Circularly polarised light can eject spin-polarised electrons from unpolarised atoms, although the electric dipole operator does not act on spin. This is the Fano effect. For a valence s electron, the cross section σ, the spin polarisation P and the angular asymmetry parameter β follow from two radial integrals and one phase difference.

1. Premises and conventions

(a) One electron moves outside a frozen, spherical, closed-shell core. Nuclear spin and recoil are left out, and there is no static field. The Hamiltonian is

H = p²/(2mₑ) + V(r) + ξ(r) l·s.   (1)

The angular momenta l and s are in units of ħ, and τ = 2s is the vector of Pauli matrices. V is no more singular than 1/r, and ξ is bounded. Beyond a core radius r_c, V = −αħc/r and ξ = 0, where α is the fine-structure constant.

(b) The initial state is a bound s state of binding energy E_b, with wave function (u_s(r)/r) Y₀₀ χ_ν. The function u_s is real and normalised, Y₀₀ = 1/√(4π), and χ_ν is a spinor with ν = ↑ or ↓ along z. The atoms are unpolarised: the two values of ν are mixed incoherently with weights 1/2.

(c) The electric field of the light is ℰ Re[e exp(−iωt)], with e*·e = 1. Dot products imply no complex conjugation. The field acts in first order through the electric dipole interaction in length form. The photoelectron has energy E = ħω − E_b = ħ²k²/(2mₑ) > 0 and leaves along the unit vector n.

(d) Circular light travels along +z with e = (1, i, 0)/√2, so that each photon carries angular momentum +ħ along z. Let σ↑ and σ↓ be the cross sections for the two final spin directions, integrated over all n. The total spin polarisation is

P = (σ↑ − σ↓)/(σ↑ + σ↓).   (2)

The indices 1 and 3 on radial quantities stand for 2j: they label the p(1/2) and p(3/2) continua.

2. Continuum states

H commutes with l², j² and j_z, where j = l + s. Squaring j gives

l·s = [j(j + 1) − l(l + 1) − 3/4]/2.

This vanishes for an s state. For p states it takes the values λ₃ = 1/2 and λ₁ = −1. The two reduced radial p functions therefore obey different equations,

−(ħ²/2mₑ) u_j″ + [V + ħ²/(mₑr²) + λ_j ξ] u_j = E u_j.   (3)

For each l and j take the real regular solution, normalised to δ(E − E′). At large r,

u_lj → N sin(Θ_l + δ_lj),   N² = 2mₑ/(πħ²k),   (4)

Θ_l = kr + ln(2kr)/(ka₀) − lπ/2 + η_l.

Here a₀ is the Bohr radius, η_l = arg Γ(l + 1 − i/(ka₀)) is the Coulomb phase, and δ_lj is the additional phase due to the core. For the p waves write δ₁ and δ₃, and define

Δ = δ₃ − δ₁.

Adding π to δ_j reverses the sign of u_j. Fix the relative sign of u₁ and u₃ by requiring that Δ go continuously to 0 when ξ is scaled to zero.

An electron detected along n with spin μ is described by the stationary state with the incoming-wave boundary condition,

ψ_nμ = Σ i^l exp[−i(η_l + δ_lj)] (u_lj(r)/r) Y_ljm(r̂) [Y_ljm(n)† χ_μ].   (5)

The sum runs over l, j and m, the Y_ljm are the orthonormal two-component spin-angle functions, and r̂ is the unit vector along r.

To verify (5), take the outgoing part of (4), which contains exp[i(Θ_l + δ_lj)]. The prefactor in (5) cancels every phase in it that depends on l or j. Completeness of the Y_ljm then reduces the outgoing part to an angular delta function at r̂ = n times χ_μ, as required. The coefficients in (5) form a unitary transformation of the partial waves, so ψ_nμ is normalised per unit energy and unit solid angle.

3. Transition amplitude

The dipole operator is e·r = r (e·r̂). The product (e·r̂) Y₀₀ is a linear combination of the three harmonics with l = 1. By orthogonality, the terms of (5) with l ≠ 1 drop out of the matrix element. Define the real radial integrals and the complex channel amplitudes

R_j = ∫₀^∞ u_j r u_s dr,   T_j = R_j exp(iδ_j).   (6)

T_j is unchanged when π is added to δ_j, because both factors change sign.

At fixed j, the sum over m of Y_1jm(n) Y_1jm(r̂)† is the kernel of the projector Π_j on that j within the six p states. Taking the adjoint of (5) and integrating over r therefore gives

⟨ψ_nμ| e·r |s ν⟩ = −i exp(iη_p) M_μν(n)/√(4π),

M(n) = (T₃Π₃ + T₁Π₁)(e·n).   (7)

Here η_p is η_l for l = 1, and the projectors act on the function e·n of the direction n and on the spin. M is a 2 × 2 matrix whose row is the final spin and whose column is the initial spin. The factor −i exp(iη_p) is common to all its elements and drops out of probabilities.

With q the elementary charge, the absorbing part of the perturbation is (qℰ/2)(e·r) exp(−iωt). By the golden rule, the rate per unit solid angle is (2π/ħ)(qℰ/2)² times the squared matrix element. The photon flux is ε₀cℰ²/(2ħω). Dividing by it, and using α = q²/(4πε₀ħc), leaves the factor

C = πq²ω/(ε₀c) = 4π²αħω.

Average over the initial spin with premise (b). The cross section for final spin μ is

dσ_μ/dΩ = (C/4π) (1/2) Σ_ν |M_μν|² = (C/4π) (1/2) (MM†)_μμ.   (8)

4. Separating the spin dependence

On p states the operator l·τ = 2 l·s has eigenvalue 1 for j = 3/2 and −2 for j = 1/2. The projectors are the linear functions of l·τ that equal 1 on one eigenvalue and 0 on the other:

Π₃ = (2 + l·τ)/3,   Π₁ = (1 − l·τ)/3.   (9)

Collecting terms,

T₃Π₃ + T₁Π₁ = A + D l·τ,

A = (2T₃ + T₁)/3,   D = (T₃ − T₁)/3.   (10)

The inverse relations are T₃ = A + D and T₁ = A − 2D. A is the mean of the channel amplitudes with the statistical weights 2j + 1. D is a third of their difference.

The orbital operator is l = −i r × ∇. It commutes with any function of the radius, and ∇(e·r) = e. Hence l (e·n) = −i n × e, and (7) becomes

M(n) = A (e·n) − iD τ·(n × e).   (11)

The first term is a multiple of the unit matrix and leaves the spin unchanged. The second carries all the spin dependence. If ξ = 0, the two radial equations (3) coincide, T₁ = T₃ and D = 0.

5. Cross section and angular distribution

Write (11) as M = a + b·τ, with a = A (e·n) and b = −iD n × e. The Pauli matrices are traceless and tr(τ_i τ_k) = 2δ_ik, so

(1/2) tr(MM†) = |a|² + b·b*.

Since n is a real unit vector, (n × e)·(n × e*) = 1 − |e·n|². Summing (8) over μ gives, for any polarisation vector,

dσ/dΩ = (C/4π) [ |A|² |e·n|² + |D|² (1 − |e·n|²) ].   (12)

The average of n_i n_k over directions is δ_ik/3, so |e·n|² averages to 1/3. Define

S = |A|² + 2|D|².

Insert (10). The cross terms of T₁ and T₃ cancel, leaving S = (R₁² + 2R₃²)/3. The total cross section is

σ = CS/3 = (4π²αħω/9)(R₁² + 2R₃²).   (13)

It is independent of the phases and of the polarisation of the light. It vanishes if and only if R₁ and R₃ vanish at the same energy. From here on take S > 0.

For linear polarisation let γ be the angle between e and n. With the Legendre polynomial P₂(t) = (3t² − 1)/2,

|e·n|² = cos²γ = [1 + 2P₂(cos γ)]/3.

The bracket in (12) becomes S/3 + (2/3)(|A|² − |D|²) P₂(cos γ). Therefore

dσ/dΩ = (σ/4π) [1 + β P₂(cos γ)],   (14)

β = 2(|A|² − |D|²)/S.   (15)

The A term of (12) has the shape cos²γ, for which β = 2. The D term has the shape sin²γ, for which β = −1. Equation (15) is the mean of these two values with weights |A|²/S and 2|D|²/S, so −1 ≤ β ≤ 2.

For circular light let θ and φ be the polar angles of n about the beam. Then |e·n|² = (1/2) sin²θ = [1 − P₂(cos θ)]/3, and the same β appears:

dσ/dΩ = (σ/4π) [1 − (β/2) P₂(cos θ)].

6. Spin polarisation

For the vector e of premise (d),

e·n = sin θ exp(iφ)/√2,

−i n × e = (−cos θ, −i cos θ, sin θ exp(iφ))/√2.

The scalar product of the second line with τ is

[ sin θ exp(iφ) τ_z − cos θ (τ_x + iτ_y) ]/√2.

The matrix τ_x + iτ_y turns χ↓ into 2χ↑ and annihilates χ↑. The elements of (11), final spin first, are thus

M↑↑ = (A + D) sin θ exp(iφ)/√2,

M↓↓ = (A − D) sin θ exp(iφ)/√2,

M↑↓ = −√2 D cos θ,

M↓↑ = 0.   (16)

Each element conserves j_z. The two diagonal elements have orbital projection m_l = 1: the angular momentum of the photon goes into the orbit. M↑↓ has m_l = 0: it goes into the spin. The opposite flip would need m_l = 2, which a p wave lacks.

Insert (16) in (8) and integrate. The direction averages of (1/2) sin²θ and 2 cos²θ are 1/3 and 2/3, so

σ↑ = (C/6) (|A + D|² + 2|D|²),

σ↓ = (C/6) |A − D|².   (17)

Their sum is CS/3, in agreement with (13). Their difference is (C/3)[2 Re(AD*) + |D|²]. By (2),

P = [2 Re(AD*) + |D|²]/S.   (18)

The transverse spin components are fixed by the off-diagonal element (MM†)↑↓ = M↑↓ M↓↓*. It is proportional to exp(−iφ) and integrates to zero. The total polarisation vector therefore lies along the beam.

Reflection in the xz plane leaves H and the unpolarised atom unchanged. It turns (1, i, 0) into (1, −i, 0) and reverses s_z. Reversing the helicity of the light therefore reverses P.

Completing squares in (18) gives

1 − P = |A − D|²/S,   P + 1/2 = |A + 2D|²/(2S).   (19)

Hence −1/2 ≤ P ≤ 1, whatever the phases.

Two contributions to P can be separated. First, the light ionises the two initial spin states at different rates. The columns of (16) give the cross sections (C/3)|A + D|² for an atom with spin up and (C/3)(|A − D|² + 2|D|²) for an atom with spin down. Their difference divided by their sum is

Q = [2 Re(AD*) − |D|²]/S.

Second, a fraction f = |D|²/S of the photoelectrons comes from M↑↓ and has been flipped from down to up. Comparison with (18) gives P = Q + 2f: selection of the initial spin, plus spin flip.

7. Radial integrals of nearly equal phase

From (6), Re(T₃T₁*) = R₁R₃ cos Δ. The definitions (10) then give

9|A|² = 4R₃² + R₁² + 4R₁R₃ cos Δ,

9|D|² = R₃² + R₁² − 2R₁R₃ cos Δ,

9 Re(AD*) = 2R₃² − R₁² − R₁R₃ cos Δ.   (20)

Insert these in (18) and (15), with 9S = 3(R₁² + 2R₃²):

P = (5R₃² − R₁² − 4R₁R₃ cos Δ)/[3(R₁² + 2R₃²)],

β = (2R₃² + 4R₁R₃ cos Δ)/(R₁² + 2R₃²).   (21)

Equations (13) and (21) rest on premises (a) to (d) and hold for any Δ.

For R₃ ≠ R₁ define Fano's parameter x and a scale d by

x = (2R₃ + R₁)/(R₃ − R₁),   d = (R₃ − R₁)/3.   (22)

Solving for the integrals gives R₃ = (x + 1)d and R₁ = (x − 2)d. Then R₁² + 2R₃² = 3(x² + 2)d², and (13) reads

σ = (C/3) d² (x² + 2).   (23)

Let P₀ and β₀ be the values of (21) with cos Δ replaced by 1. Both numerators then factorise:

5R₃² − R₁² − 4R₁R₃ = (5R₃ + R₁)(R₃ − R₁) = 9(2x + 1)d²,

2R₃² + 4R₁R₃ = 2R₃(R₃ + 2R₁) = 6(x² − 1)d².

The scale d cancels, which gives the equal-phase result

P₀ = (1 + 2x)/(2 + x²),   β₀ = 2(x² − 1)/(x² + 2).   (24)

For Δ = 0 the ratio A/D is real and equal to x, and (24) also follows directly from (18) and (15).

The error made by equating the phases follows by subtraction in (21):

β − β₀ = −4R₁R₃ (1 − cos Δ)/(R₁² + 2R₃²),

P − P₀ = −(β − β₀)/3.   (25)

The inequality (|R₁| − √2 |R₃|)² ≥ 0 gives |R₁R₃|/(R₁² + 2R₃²) ≤ 1/(2√2). Also 1 − cos Δ ≤ Δ²/2. Therefore

|β − β₀| ≤ Δ²/√2,   |P − P₀| ≤ Δ²/(3√2).   (26)

These bounds do not involve the radial integrals. They hold throughout a minimum of the cross section, including energies at which R₁ and R₃ have opposite signs. "Nearly equal phase" thus means |Δ| ≪ 1, with any relative sign carried by the real numbers R₁ and R₃.

8. Consequences of the equal-phase result

Differentiating (24),

dP₀/dx = −2(x − 1)(x + 2)/(x² + 2)²,   dβ₀/dx = 12x/(x² + 2)².

P₀ has its maximum 1 at x = 1 and its minimum −1/2 at x = −2, so it attains both bounds of (19). β₀ has its minimum −1 at x = 0. With R₁/R₃ = (x − 2)/(x + 1), the special points are:

x | radial integrals | P₀ | β₀
±∞ | R₁ = R₃ | 0 | 2
2 | R₁ = 0 | 5/6 | 1
1 | R₃ = −2R₁ | 1 | 0
0 | R₁ = −2R₃ | 1/2 | −1
−1/2 | R₁ = −5R₃ | 0 | −2/3
−1 | R₃ = 0 | −1/3 | 0
−2 | R₁ = 4R₃ | −1/2 | 1

At x = 1 and Δ = 0, A = D. The two j channels cancel in M↓↓, and the whole spin-down row of (16) vanishes. Every photoelectron has spin up, in every direction, and by (12) the emission is isotropic. For Δ ≠ 0, (25) gives P = 1 − (8/27)(1 − cos Δ) at x = 1.

At x = 0 and Δ = 0, A = 0 and the spin-dependent term of (11) is all that remains. For linear light the distribution is proportional to sin²γ, with a node along the electric field. For Δ ≠ 0, (25) gives β = −1 + (4/3)(1 − cos Δ) at x = 0.

The condition P₀ ≥ 1/2 is equivalent to x² ≤ 4x, that is, to 0 ≤ x ≤ 4. The condition β₀ < 0 is equivalent to |x| < 1. For |x| ≫ 1, P₀ ≈ 2/x and 2 − β₀ ≈ 6/x², so P₀ approaches its limit more slowly than β₀ does.

β₀ is even in x and does not determine its sign. P₀ and β₀ together do: since 2 − β₀ = 6/(x² + 2),

x = 3P₀/(2 − β₀) − 1/2.

9. The Cooper minimum

A Cooper minimum is a minimum of the cross section caused by a sign change of the radial integral as the energy varies. Near it, a small Δ can produce an x of order one. To show this, first relate Δ to ξ.

Multiply (3) for u₃ by u₁, multiply (3) for u₁ by u₃, and subtract. With λ₃ − λ₁ = 3/2,

(ħ²/2mₑ) d/dr (u₁u₃′ − u₃u₁′) = (3/2) ξ u₁u₃.

The Wronskian in parentheses vanishes at r = 0. At large r, (4) gives it the value −N²k sin Δ = −(2mₑ/πħ²) sin Δ. Integration over r yields

sin Δ = −(3π/2) ∫₀^∞ ξ u₁u₃ dr.   (27)

To first order in ξ, u₁ and u₃ may be replaced in the integral by their common limit at ξ = 0. A weak coupling with ξ ≥ 0, not identically zero, therefore gives Δ < 0. The p(1/2) wave sees an extra attraction and has the larger phase.

Beyond r_c both p waves obey the same Coulomb equation. Let F and G be its solutions that behave as N sin Θ and N cos Θ at large r, with Θ taken for l = 1. By (4), u_j = F cos δ_j + G sin δ_j in that region. Add a model premise.

(e) The region r < r_c is omitted from the dipole integrals (6).

Let I_F and I_G be the integrals of F r u_s and G r u_s from r_c to infinity. Neither depends on j. Define K and ζ by I_F = −K sin ζ and I_G = K cos ζ. Then

R_j = I_F cos δ_j + I_G sin δ_j = K sin(δ_j − ζ).   (28)

Introduce the weighted mean phase Φ = (2δ₃ + δ₁)/3 − ζ. Since δ₃ and δ₁ differ from their weighted mean by Δ/3 and −2Δ/3,

R₃ = K sin(Φ + Δ/3),   R₁ = K sin(Φ − 2Δ/3).   (29)

To first order in Δ at fixed Φ, (2R₃ + R₁)/3 = K sin Φ and R₃ − R₁ = KΔ cos Φ. Thus x ≈ 3 tan Φ/Δ. Where tan Φ is of order one, P₀ ≈ (2/3) Δ cot Φ is of order Δ. A polarisation of order one requires Φ to lie within a distance of order |Δ| of a multiple of π, where the integrals change sign. The freedom ζ → ζ + π, K → −K allows that multiple to be taken as zero. Add a second model premise.

(f) Over the energy range considered, K and Δ are constant, Δ < 0, and Φ = κ(E − E_c) with constant κ > 0.

Define the energy scale w = −Δ/(3κ), which is positive. By (29), R₁ vanishes at E₁ = E_c − 2w and R₃ at E₃ = E_c + w. The two zeros are separated by 3w = |Δ|/κ.

For |Φ| ≪ 1 and |Δ| ≪ 1, replace the sines by their arguments:

R₃ = Kκ(E − E₃),   R₁ = Kκ(E − E₁).   (30)

Then (2R₃ + R₁)/3 = Kκ(E − E_c) and d = −Kκw = KΔ/3. Equations (22) and (23) give

x = (E_c − E)/w,   (31)

σ = (4π²αħω/27) K²Δ² (x² + 2).   (32)

The quantity σ/ω is a parabola in E with its minimum at E_c. The minimum is not zero, because the two channels vanish at different energies. At fixed K and κ, the value of σ/ω at E_c scales as Δ², and the width w as |Δ|.

As E rises, x falls. The polarisation P₀ reaches 1 at E_c − w, passes through zero at E_c + w/2 and reaches −1/2 at E_c + 2w. The asymmetry β₀ reaches −1 at E_c. These extreme values do not depend on the strength of the coupling. A weaker coupling narrows the energy range in which they occur and lowers the cross section there.

10. Numerical illustration: a model of Rb 5s

Take a model of the Rb 5s electron that obeys premises (a) to (f). All five parameters are assumed round values, so the results belong to the model and are not data for rubidium:

binding energy E_b = 4 eV,
centre of the minimum E_c = 1 eV above threshold,
phase slope κ = 0.1 rad/eV,
phase difference Δ = −0.04 rad,
strength K² = 0.3 Å²/eV.

The energy scale is w = 0.133 eV. The p(1/2) integral vanishes at E₁ = 0.733 eV and the p(3/2) integral at E₃ = 1.133 eV. By (26), the equal-phase formulas are in error by at most 3.8 × 10⁻⁴ in P and 0.0011 in β.

Work through the point E = 0.9 eV, which lies between the two zeros. Here Φ = -0.010 rad, and (29) gives

R₁/K = 0.01667,   R₃/K = -0.02333.

The integrals have opposite signs. Equation (22) gives x = 0.750, and (24) gives P₀ = 0.9756 and β₀ = -0.3415. Keeping cos Δ in (21) gives P = 0.9753 and β = -0.3406, within the bounds (26).

The same steps at other energies, with σ from (13), give:

E (eV) | ħω (eV) | x | σ (cm²) | P₀ | β₀
0.4 | 4.4 | 4.50 | 5.01 × 10⁻²⁰ | 0.449 | 1.731
0.7 | 4.7 | 2.25 | 1.70 × 10⁻²⁰ | 0.779 | 1.150
0.9 | 4.9 | 0.75 | 6.43 × 10⁻²¹ | 0.976 | -0.342
1.0 | 5.0 | 0 | 5.12 × 10⁻²¹ | 0.500 | -1.000
1.1 | 5.1 | -0.75 | 6.69 × 10⁻²¹ | -0.195 | -0.342
1.3 | 5.3 | -2.25 | 1.92 × 10⁻²⁰ | -0.496 | 1.151
1.6 | 5.6 | -4.51 | 6.37 × 10⁻²⁰ | -0.359 | 1.731

The linear form (31) places P₀ = 1 at E = 0.867 eV, P₀ = 0 at 1.067 eV and P₀ = −1/2 at 1.267 eV. Keeping the sines of (29) moves each of these energies by less than 1 meV. In the linear form, P₀ is at least 1/2 over an interval 4w = 0.533 eV, and β₀ is negative over an interval 2w = 0.267 eV.

Inserting the radial integrals (29) in (21) gives P and β throughout the Cooper minimum, plotted here against E for E_c = 1 eV, κ = 0.1 rad/eV and Δ = −0.04 rad, with the zeros E₁ and E₃ of the two integrals marked. The polarisation rises to almost 1 between E₁ and E_c, changes sign between E_c and E₃, and falls to about −1/2 above E₃. The asymmetry parameter dips to almost −1 at E_c and climbs back towards 2 on both sides, where P is still far from zero.

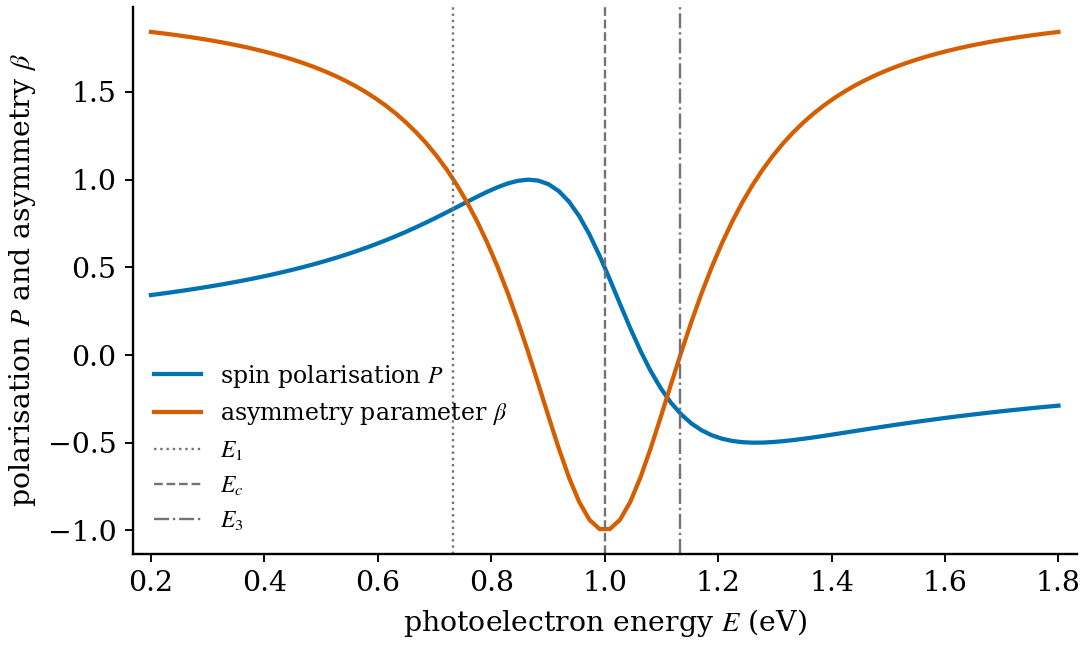

At x = 0, (32) gives σ = 5.12 × 10⁻²¹ cm², and the asymmetry parameter with the phase difference included is β = -0.9989. At x = 1 the photon energy is 4.867 eV, corresponding to a wavelength of 255 nm. There the cross section is 7.48 × 10⁻²¹ cm², and circular light of positive helicity ejects electrons from the unpolarised model atoms with polarisation P = 0.9998.